## Appendix: Latex-equivalent diameter of a titanium nitride particle

### Premises and conventions

A scanning inspection tool is calibrated with polystyrene latex (PSL) spheres. It reports for each particle the diameter of the latex sphere that would give the same signal. This diameter is the latex-equivalent diameter $d_\mathrm{eq}$.

The particle is a homogeneous, isotropic, non-magnetic sphere of diameter $d$ in vacuum or air, the latter taken to have relative permittivity 1. Fields vary as $e^{-i\omega t}$, so absorption gives the relative permittivity $\varepsilon$ a positive imaginary part. Both spheres are treated in the Rayleigh regime, that is, to leading order in diameter over wavelength. Define

$$K=\frac{\varepsilon-1}{\varepsilon+2},\qquad K_\mathrm{PSL}=\frac{\varepsilon_\mathrm{PSL}-1}{\varepsilon_\mathrm{PSL}+2}.$$

The surface and collection factors are taken to be identical for particle and latex. They form one constant $G$, independent of diameter and permittivity. The signals are then

$$S(d)=G\,d^6|K|^2,\qquad S_\mathrm{PSL}(D)=G\,D^6|K_\mathrm{PSL}|^2,$$

as derived below.

The example is a model titanium nitride sphere with $d$ = 40 nm at a wavelength of 532 nm. Its permittivity is assumed to have real part −1.5 and imaginary part 4; the latex is assumed to be lossless with refractive index 1.6. All numerical results belong to this model. They give $|K|$ = 1.17 and $|K_\mathrm{PSL}|$ = 0.342.

### Wrong attempt: the inverted ratio

**This attempt is wrong; its second line contains the error.**

**Line 1.** The reported diameter $D$ follows from equal signals of particle and latex.

**Line 2.** The nitride sphere scatters more strongly than latex, so it needs less diameter for a given signal. The factor $|K|$ is therefore attached to the diameter sought:

$$D^6|K|^2=d^6|K_\mathrm{PSL}|^2 .$$

**Line 3.** Taking the sixth root gives

$$D_\mathrm{wrong}=d\left(\frac{|K_\mathrm{PSL}|}{|K|}\right)^{1/3}.$$

For the model particle this is 26.5 nm. The attempt concludes that the metallic particle appears smaller than a latex sphere of its own size.

### The symptom

At equal diameter, the nitride signal exceeds the latex signal by the factor $|K|^2/|K_\mathrm{PSL}|^2$ = 11.7. The calibration curve $S_\mathrm{PSL}(D)$ rises with $D$. A signal above that of latex with diameter $d$ must therefore be reported as a diameter above $d$, whereas the attempt reports one below it.

Putting the wrong diameter back into the calibration curve exposes the same contradiction:

$$\frac{S_\mathrm{PSL}(D_\mathrm{wrong})}{S(d)}=\left(\frac{|K_\mathrm{PSL}|}{|K|}\right)^4 .$$

The definition of the equivalent diameter requires this ratio to be 1. In the model, the particle's signal is 137 times that of the latex sphere supposed to match it.

A limit shows the fault without material data. As $\varepsilon\to1$ at fixed $d$, $K\to0$ and the particle's signal vanishes. Its reported diameter must vanish too, but $D_\mathrm{wrong}$ diverges.

### The faulty line

Line 2 exchanges the two spheres. The sought diameter $D$ belongs to latex and must stand beside $|K_\mathrm{PSL}|$; the given diameter $d$ belongs to the particle and must stand beside $|K|$.

The equation in line 2 answers a different question: which nitride sphere gives the same signal as a latex sphere of diameter $d$? It converts a latex reading into a nitride diameter, which is the reverse of the conversion required.

### Mended derivation

**Induced dipole.** Let the driving field at the sphere have amplitude $E_0$, and let $a=d/2$. To leading order, the field inside is uniform, with amplitude $E_\mathrm{in}$, and the field outside is the driving field plus that of a dipole $p$. With $q=p/(4\pi\varepsilon_0a^3)$, continuity of the potential and of the normal displacement at the surface requires

$$E_\mathrm{in}=E_0-q,\qquad \varepsilon E_\mathrm{in}=E_0+2q .$$

Eliminating $E_\mathrm{in}$ gives $q=KE_0$, hence

$$p=4\pi\varepsilon_0a^3KE_0=\frac{\pi}{2}\varepsilon_0d^3KE_0 .$$

**Signal.** The radiated field is proportional to $p$, so the collected power is $S=g|p|^2$, where $g$ describes propagation, surface and collection. Therefore

$$S=G\,d^6|K|^2,\qquad G=g\left(\frac{\pi\varepsilon_0|E_0|}{2}\right)^2 .$$

The premise of identical factors means that $g$ and $E_0$ are the same for particle and latex.

In free space, with collection over all directions, $G$ can be written explicitly. For linearly polarised light and wavenumber $k=2\pi/\lambda$, the far field at distance $r$ has magnitude $k^2|p|\sin\theta/(4\pi\varepsilon_0r)$, with $\theta$ measured from the dipole axis. Integrating its square over the sphere of radius $r$ and dividing by $|E_0|^2$ gives the scattering cross-section

$$C=\frac{8\pi}{3}k^4a^6|K|^2=\frac{2\pi^5}{3}\frac{d^6}{\lambda^4}|K|^2 .$$

**Equivalent diameter.** The definition $S_\mathrm{PSL}(d_\mathrm{eq})=S(d)$ now reads

$$d_\mathrm{eq}^6|K_\mathrm{PSL}|^2=d^6|K|^2 .$$

The common constant $G$ has cancelled. The positive sixth root is

$$\boxed{d_\mathrm{eq}=d\left(\frac{|K|}{|K_\mathrm{PSL}|}\right)^{1/3}}$$

**Direction of the shift.** Write $\varepsilon=\varepsilon_1+i\varepsilon_2$. For $\varepsilon\ne-2$,

$$|K|^2-1=-\frac{3(2\varepsilon_1+1)}{(\varepsilon_1+2)^2+\varepsilon_2^2}.$$

Thus $|K|>1$ whenever $\varepsilon_1<-1/2$. Lossless latex with $\varepsilon_\mathrm{PSL}>1$ has $0<K_\mathrm{PSL}<1$. Under the stated premises, every sphere with $\varepsilon_1<-1/2$ is therefore reported as larger than its true diameter. The model nitride sphere meets this condition.

### Size of the error

The correct latex-equivalent diameter of the model particle is 60.3 nm. The free-space cross-sections test both answers:

| Sphere | Diameter (nm) | Cross-section (nm²) |
|---|---:|---:|
| Model titanium nitride | 40 | 14.3 |
| Latex, correct diameter | 60.3 | 14.3 |
| Latex, wrong diameter | 26.5 | 0.104 |

The correct latex sphere reproduces the particle's cross-section; the wrong one does not.

Equating the signals, $S_\mathrm{PSL}(d_\mathrm{eq})=S(d)$, is a horizontal step from the nitride curve to the latex curve when the free-space cross-section is plotted against sphere diameter, here at a fixed wavelength of 532 nm and with the model permittivities. The step starts at the particle's diameter of 40 nm and leads to the right, meeting the latex curve at 60.3 nm. At the wrong diameter of 26.5 nm, the latex curve lies far below the particle's cross-section.

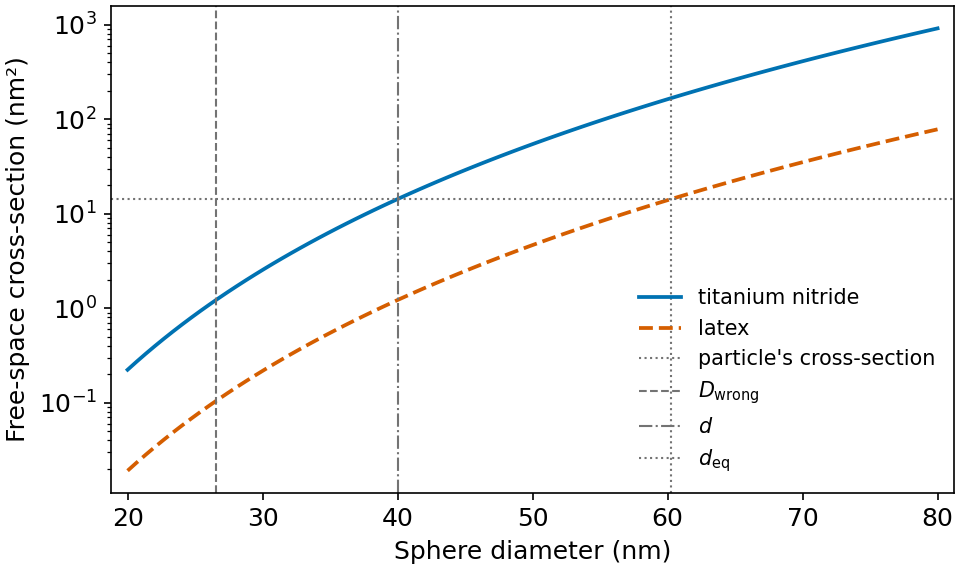

The ratio of the two answers is

$$\frac{D_\mathrm{wrong}}{d_\mathrm{eq}}=\left(\frac{|K_\mathrm{PSL}|}{|K|}\right)^{2/3},$$

which equals 0.441 here. The slip makes the reported diameter too small by 33.7 nm, or 55.9 % of the correct value.

The error changes direction when a reading is converted back to a particle diameter. Solving the inverted relation for $d$ with the correct reading $d_\mathrm{eq}$ inserted gives

$$d_\mathrm{wrong}=d_\mathrm{eq}\left(\frac{|K|}{|K_\mathrm{PSL}|}\right)^{1/3}=d\left(\frac{|K|}{|K_\mathrm{PSL}|}\right)^{2/3}.$$

The model particle of 40 nm would then be assigned a diameter of 90.8 nm. Its inferred volume would be too large by the factor $|K|^2/|K_\mathrm{PSL}|^2$ = 11.7. The correct back-conversion, $d=d_\mathrm{eq}(|K_\mathrm{PSL}|/|K|)^{1/3}$, restores the original diameter.